\section*{Freundlich isotherm for molecular hydrogen on tungsten powder}

\subsection*{Premises and conventions}

I want the coverage $\theta(P,T)$ of a surface whose binding sites differ in depth, and the heat released as that coverage grows. The system is H$_2$ gas over tungsten powder. I assume that the metal already carries a layer of hydrogen atoms which stays fixed and takes no further part. The sites I count lie on top of this layer, and $\theta$ is the fraction of them that is filled. My premises for these sites are the following.

\begin{enumerate}
\item Each site is empty or holds one intact H$_2$ molecule, and molecules on different sites do not interact.
\item The centre of mass of a bound molecule stays in the lowest state of its site. Rotation, internal vibration and nuclear spin have the same levels and the same equilibrium populations on the site as in the gas.
\item The gas is ideal, and its translation is classical.
\item Gas and layer are in equilibrium at temperature $T$ and pressure $P$.
\item The sites are so many that a sum over them can be written as an integral. The fraction with binding energy between $E$ and $E+dE$ is $\chi(E)\,dE$, with
\begin{equation}
\chi(E)=\frac{1}{kT_0}\,e^{-E/kT_0},\qquad 0\le E<\infty ,
\label{eq:chi}
\end{equation}
where $T_0$ depends on neither $T$ nor $P$.
\end{enumerate}

The zero of energy is a gas molecule at rest in its lowest internal state. A bound molecule in its lowest state has energy $-E$, so a positive $E$ means binding, and the zero-point energy of the motion on the site is contained in $E$. The symbol $k$ is Boltzmann's constant. The distribution is normalised, since $\int_0^\infty e^{-E/kT_0}\,dE=kT_0$, and its mean energy is $kT_0$. I write
\begin{equation}
\alpha=\frac{T}{T_0}
\end{equation}
and take $0<\alpha<1$ unless I say otherwise.

\subsection*{One site of energy $E$}

A site can exchange molecules with the gas, so I use its grand partition function. The empty state has weight 1. The filled state has to be summed over the internal levels, which gives the internal partition function $z_{\rm int}(T)$:
\begin{equation}
\Xi=1+z_{\rm int}\,e^{(\mu+E)/kT}.
\end{equation}
The mean occupation is the weight of the filled state divided by $\Xi$,
\begin{equation}
\theta_E=\frac{z_{\rm int}\,e^{(\mu+E)/kT}}{1+z_{\rm int}\,e^{(\mu+E)/kT}} .
\label{eq:occ}
\end{equation}

The chemical potential $\mu$ comes from the gas. For a molecule of mass $m$ in a volume $V$, the integral over momentum gives
\begin{equation}
Z_1=\frac{V z_{\rm int}}{h^3}\int_0^\infty 4\pi p^2 e^{-p^2/2mkT}\,dp
=\frac{V z_{\rm int}}{\Lambda^3},\qquad
\Lambda=\frac{h}{\sqrt{2\pi mkT}} .
\end{equation}
For $N$ molecules the partition function is $Z_1^N/N!$. With Stirling's formula for large $N$, the derivative of the free energy $-kT\ln(Z_1^N/N!)$ with respect to $N$ is $\mu=-kT\ln(Z_1/N)$. I insert $V/N=kT/P$ and find
\begin{equation}
z_{\rm int}\,e^{\mu/kT}=\frac{P\Lambda^3}{kT}.
\end{equation}
The internal partition function has dropped out, as premise 2 provides. Equation \eqref{eq:occ} becomes a Langmuir isotherm for each energy,
\begin{equation}
\theta_E=\frac{bP}{1+bP},\qquad b=b_0e^{E/kT},\qquad b_0=\frac{\Lambda^3}{kT}.
\label{eq:langmuir}
\end{equation}
The prefactor $b_0$ is the same for all sites and varies with temperature as $T^{-5/2}$. I abbreviate
\begin{equation}
x=b_0P .
\end{equation}
Since $P/kT$ is the number density of the gas, $x$ is the number of gas molecules in a volume $\Lambda^3$. Classical translation requires $x\ll1$, so small $x$ is already part of premise 3.

\subsection*{Average over the sites}

The total coverage is the average of $\theta_E$ with the weight \eqref{eq:chi}:
\begin{equation}
\theta=\int_0^\infty \frac{e^{-E/kT_0}}{kT_0}\,
\frac{x\,e^{E/kT}}{1+x\,e^{E/kT}}\,dE .
\label{eq:average}
\end{equation}
I substitute $t=e^{-E/kT}$. Then $E=-kT\ln t$ and $dE=-kT\,dt/t$, and the exponential weight turns into a power, $e^{-E/kT_0}=t^{\alpha}$. The energies from $0$ to $\infty$ map to $t$ from 1 down to 0. The minus sign reverses the limits, so
\begin{equation}
\theta=\alpha\int_0^1 t^{\alpha-1}\,\frac{x}{x+t}\,dt .
\label{eq:tform}
\end{equation}
Next I set $t=xu$, which collects the pressure in front of the integral and in its upper limit:
\begin{equation}
\theta=\alpha x^\alpha\int_0^{1/x}\frac{u^{\alpha-1}}{1+u}\,du .
\label{eq:uform}
\end{equation}
No approximation has been made between \eqref{eq:average} and \eqref{eq:uform}. For small $x$ the upper limit is large. I therefore evaluate the integral up to infinity and afterwards bound what I have added.

\subsection*{The integral up to infinity}

Let
\begin{equation}
I(\alpha)=\int_0^\infty\frac{u^{\alpha-1}}{1+u}\,du .
\end{equation}
It converges at $u=0$ because $\alpha>0$, and at infinity because $\alpha<1$. I take the plane of complex $u$ with a cut along the positive real axis and with $0<\arg u<2\pi$. The closed contour runs outward along the upper edge of the cut, around a large circle of radius $R$, inward along the lower edge, and around a small circle of radius $\rho$.

The circles contribute at most $2\pi R^\alpha/(R-1)$ and $2\pi\rho^\alpha/(1-\rho)$ in modulus. Both bounds vanish as $R\to\infty$ and $\rho\to0$. On the lower edge the integrand carries the extra factor $e^{2\pi i(\alpha-1)}=e^{2\pi i\alpha}$, and the direction is reversed. The enclosed pole at $u=-1=e^{i\pi}$ has residue $e^{i\pi(\alpha-1)}=-e^{i\pi\alpha}$. The residue theorem gives
\begin{equation}
\left(1-e^{2\pi i\alpha}\right)I(\alpha)=-2\pi i\,e^{i\pi\alpha}.
\end{equation}
After division by $e^{i\pi\alpha}$ the bracket on the left is $e^{-i\pi\alpha}-e^{i\pi\alpha}=-2i\sin\pi\alpha$. Hence
\begin{equation}
I(\alpha)=\frac{\pi}{\sin\pi\alpha}.
\label{eq:I}
\end{equation}

\subsection*{The isotherm and its remainder}

With \eqref{eq:I} in \eqref{eq:uform} I obtain the Freundlich isotherm,
\begin{equation}
\theta\simeq\theta_F=C(\alpha)\,(b_0P)^\alpha,\qquad
C(\alpha)=\frac{\pi\alpha}{\sin\pi\alpha},\qquad \alpha=\frac{T}{T_0}<1 .
\label{eq:freundlich}
\end{equation}
The difference between $\theta_F$ and $\theta$ is the piece of the integral beyond $1/x$. There $1/(1+u)<1/u$, and therefore
\begin{equation}
0<\theta_F-\theta
<\alpha x^\alpha\int_{1/x}^\infty u^{\alpha-2}\,du
=\frac{\alpha x}{1-\alpha}.
\end{equation}
I divide by $\theta_F$ and write $s=1-\alpha$, so that $\sin\pi\alpha=\sin\pi s$:
\begin{equation}
0<\frac{\theta_F-\theta}{\theta_F}<x^{1-\alpha}\,\frac{\sin\pi s}{\pi s}<x^{1-\alpha}.
\label{eq:bound}
\end{equation}
The last step uses $\sin\pi s<\pi s$ for $s>0$. The isotherm thus holds when $x^{1-\alpha}\ll1$. At fixed $\alpha<1$ this follows from sufficiently small $b_0P$, and the closer $\alpha$ is to 1, the smaller $b_0P$ has to be for the same bound.

The plot below compares the full average \eqref{eq:average} with the Freundlich form \eqref{eq:freundlich} as functions of $x=b_0P$, for two fixed values of $\alpha$. For the smaller $\alpha$ the two curves nearly coincide over the whole range. For the larger $\alpha$ the Freundlich form lies clearly above the full average, and the gap closes only slowly as $x$ falls.

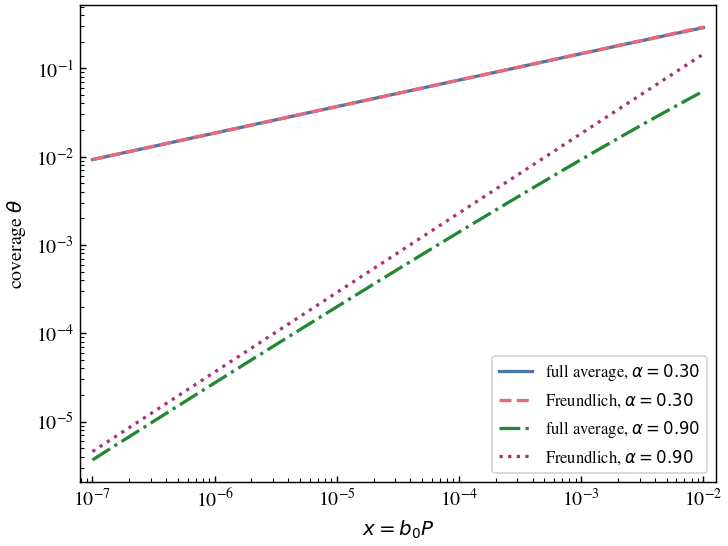

The condition $\alpha<1$ decides the form of the law. For $\alpha>1$ I return to \eqref{eq:tform} and divide by $x$. As $x\to0$ the integrand $t^{\alpha-1}/(x+t)$ grows monotonically towards $t^{\alpha-2}$, which is now integrable, so by monotone convergence
\begin{equation}
\frac{\theta}{x}\to\alpha\int_0^1t^{\alpha-2}\,dt=\frac{\alpha}{\alpha-1}\qquad(\alpha>1).
\end{equation}
In that case the coverage is proportional to pressure at low pressure. For $\alpha<1$, in contrast, $\theta/P$ grows as $P^{\alpha-1}$ when $P\to0$.

I can read the power law directly from the filling of the sites. By \eqref{eq:langmuir} a site is half filled when $x\,e^{E/kT}=1$, which is at
\begin{equation}
E^*=-kT\ln x .
\end{equation}
Deeper sites are more than half filled. Their fraction is
\begin{equation}
\int_{E^*}^\infty\chi(E)\,dE=e^{-E^*/kT_0}=x^\alpha .
\end{equation}
This is the pressure dependence of \eqref{eq:freundlich}. The factor $C(\alpha)$ accounts for the gradual change of occupation around $E^*$.

\subsection*{Heat of adsorption at fixed coverage}

I define the isosteric heat per molecule, positive when heat is released on adsorption, by
\begin{equation}
q=kT^2\left(\frac{\partial\ln P}{\partial T}\right)_\theta .
\label{eq:qdef}
\end{equation}
The local occupation depends on $T$ and $P$ through one combination,
\begin{equation}
\theta_E=\frac{1}{1+e^{-y}},\qquad y=\ln b_0+\ln P+\frac{E}{kT},\qquad
\frac{d\theta_E}{dy}=\theta_E(1-\theta_E).
\end{equation}
At constant $\theta$ the temperature derivative of $\int\chi\,\theta_E\,dE$ vanishes:
\begin{equation}
\int_0^\infty\chi\,\theta_E(1-\theta_E)
\left[\frac{d\ln b_0}{dT}+\left(\frac{\partial\ln P}{\partial T}\right)_\theta
-\frac{E}{kT^2}\right]dE=0 .
\end{equation}
Since $b_0\propto T^{-5/2}$, the first term in the bracket is $-5/(2T)$. I solve for the derivative of $\ln P$ and multiply by $kT^2$:
\begin{equation}
q=\langle E\rangle+\frac52kT,\qquad
\langle E\rangle=
\frac{\int_0^\infty E\,\chi\,\theta_E(1-\theta_E)\,dE}
{\int_0^\infty\chi\,\theta_E(1-\theta_E)\,dE}.
\label{eq:qmean}
\end{equation}
The weight has a plain meaning. At fixed $T$ a small rise of $\ln P$ changes the occupation of a site by $\theta_E(1-\theta_E)$ times that rise, so $\langle E\rangle$ is the mean binding energy of the sites that take up the next molecules. The term $\frac52kT$ is the translational enthalpy of a molecule of the ideal gas.

To evaluate $\langle E\rangle$ I use the same substitution as before, $e^{-E/kT}=xu$. It gives $\theta_E=1/(1+u)$, $1-\theta_E=u/(1+u)$ and $\chi\,dE\to\alpha x^\alpha u^{\alpha-1}\,du$. The weight is then proportional to $u^\alpha/(1+u)^2$, and the energy is $E=-kT\ln x-kT\ln u$. For $x\to0$ the upper limit $1/x$ goes to infinity, where all integrals needed converge for $0<\alpha<1$. Integration by parts yields
\begin{equation}
\int_0^\infty\frac{u^\alpha}{(1+u)^2}\,du
=\left[-\frac{u^\alpha}{1+u}\right]_0^\infty
+\alpha\int_0^\infty\frac{u^{\alpha-1}}{1+u}\,du=C(\alpha),
\end{equation}
because the boundary term vanishes at both ends. A derivative with respect to $\alpha$ brings down a factor $\ln u$. It may be taken under the integral, since on any closed interval of $\alpha$ inside $(0,1)$ the differentiated integrand has an integrable bound. The weighted mean of $\ln u$ is therefore
\begin{equation}
\langle\ln u\rangle=\frac{d\ln C}{d\alpha}=\frac1\alpha-\pi\cot\pi\alpha ,
\end{equation}
and
\begin{equation}
\langle E\rangle=-kT\ln x-kT\left(\frac1\alpha-\pi\cot\pi\alpha\right).
\end{equation}
I now replace the pressure by the coverage. Equation \eqref{eq:freundlich} gives $\ln x=(\ln\theta-\ln C)/\alpha$, and $kT/\alpha=kT_0$. The result is
\begin{equation}
\langle E\rangle=-kT_0\left[\ln\theta+g(\alpha)\right],\qquad
g(\alpha)=1-\pi\alpha\cot\pi\alpha-\ln\frac{\pi\alpha}{\sin\pi\alpha},
\label{eq:Emean}
\end{equation}
and the isosteric heat is
\begin{equation}
q=-kT_0\ln\theta-kT_0\,g(\alpha)+\frac52kT .
\label{eq:q}
\end{equation}
At fixed temperature the last two terms are constant, so the heat falls linearly with the logarithm of the coverage:
\begin{equation}
\left(\frac{\partial q}{\partial\ln\theta}\right)_T=-kT_0 .
\end{equation}

The sign of $g$ follows from its derivative. With $v=\pi\alpha$,
\begin{equation}
\frac{dg}{dv}=\frac{v}{\sin^2v}-\frac1v=\frac{v^2-\sin^2v}{v\sin^2v}>0
\qquad(0<v<\pi),
\end{equation}
and $g\to0$ for $v\to0$. Hence $g>0$, and $\langle E\rangle$ lies below $-kT_0\ln\theta$ by an amount that does not depend on coverage. For $T\ll T_0$ at fixed $\theta$, both $g$ and $kT/kT_0$ tend to zero, and \eqref{eq:q} reduces to $q\simeq-kT_0\ln\theta$.

As a second route to \eqref{eq:q} I solve the isotherm for the pressure,
\begin{equation}
\ln P=\frac{T_0}{T}\ln\frac{\theta}{C(T/T_0)}-\ln b_0 ,
\end{equation}
and apply \eqref{eq:qdef} at constant $\theta$. The factor $T_0/T$ contributes $-kT_0\ln(\theta/C)$, the argument of $C$ contributes $-kT\,d\ln C/d\alpha=-kT_0(1-\pi\alpha\cot\pi\alpha)$, and $b_0$ contributes $\frac52kT$. Their sum is \eqref{eq:q} again.

\subsection*{Numerical illustration}

I take the tungsten powder with its fixed atomic layer at $T=$ 77 K under H$_2$ at $P=$ 100 Pa. The molecular mass is 2.016 amu. For the width of the energy distribution I assume $kT_0=$ 25 meV, so the coverages and heats below belong to this model surface.

The thermal energy is $kT=$ 6.64 meV, which gives $\alpha=$ 0.265. The thermal wavelength is $\Lambda=$ 1.40 \AA, so $b_0=$ 2.59 × 10⁻⁹ Pa$^{-1}$ and $x=b_0P=$ 2.59 × 10⁻⁷. The bound \eqref{eq:bound} on the relative error of the Freundlich form is $x^{1-\alpha}=$ 1.45 × 10⁻⁵.

Sites deeper than $E^*=$ 101 meV are more than half filled, and they make up a fraction $x^\alpha=$ 0.0179 of all sites. With $C(\alpha)=$ 1.13 the coverage is
$\theta=$ 0.0201.

For the heat I need $g(\alpha)=$ 0.125. Equation \eqref{eq:Emean} gives $\langle E\rangle=$ 94.6 meV, and with $\frac52kT=$ 16.6 meV the isosteric heat is $q=$ 111 meV per molecule.

To double the coverage at this temperature, the pressure has to rise by the factor $2^{1/\alpha}=$ 13.6, to 1360 Pa. The heat then falls by $kT_0\ln2=$ 17.3 meV, to 93.8 meV per molecule.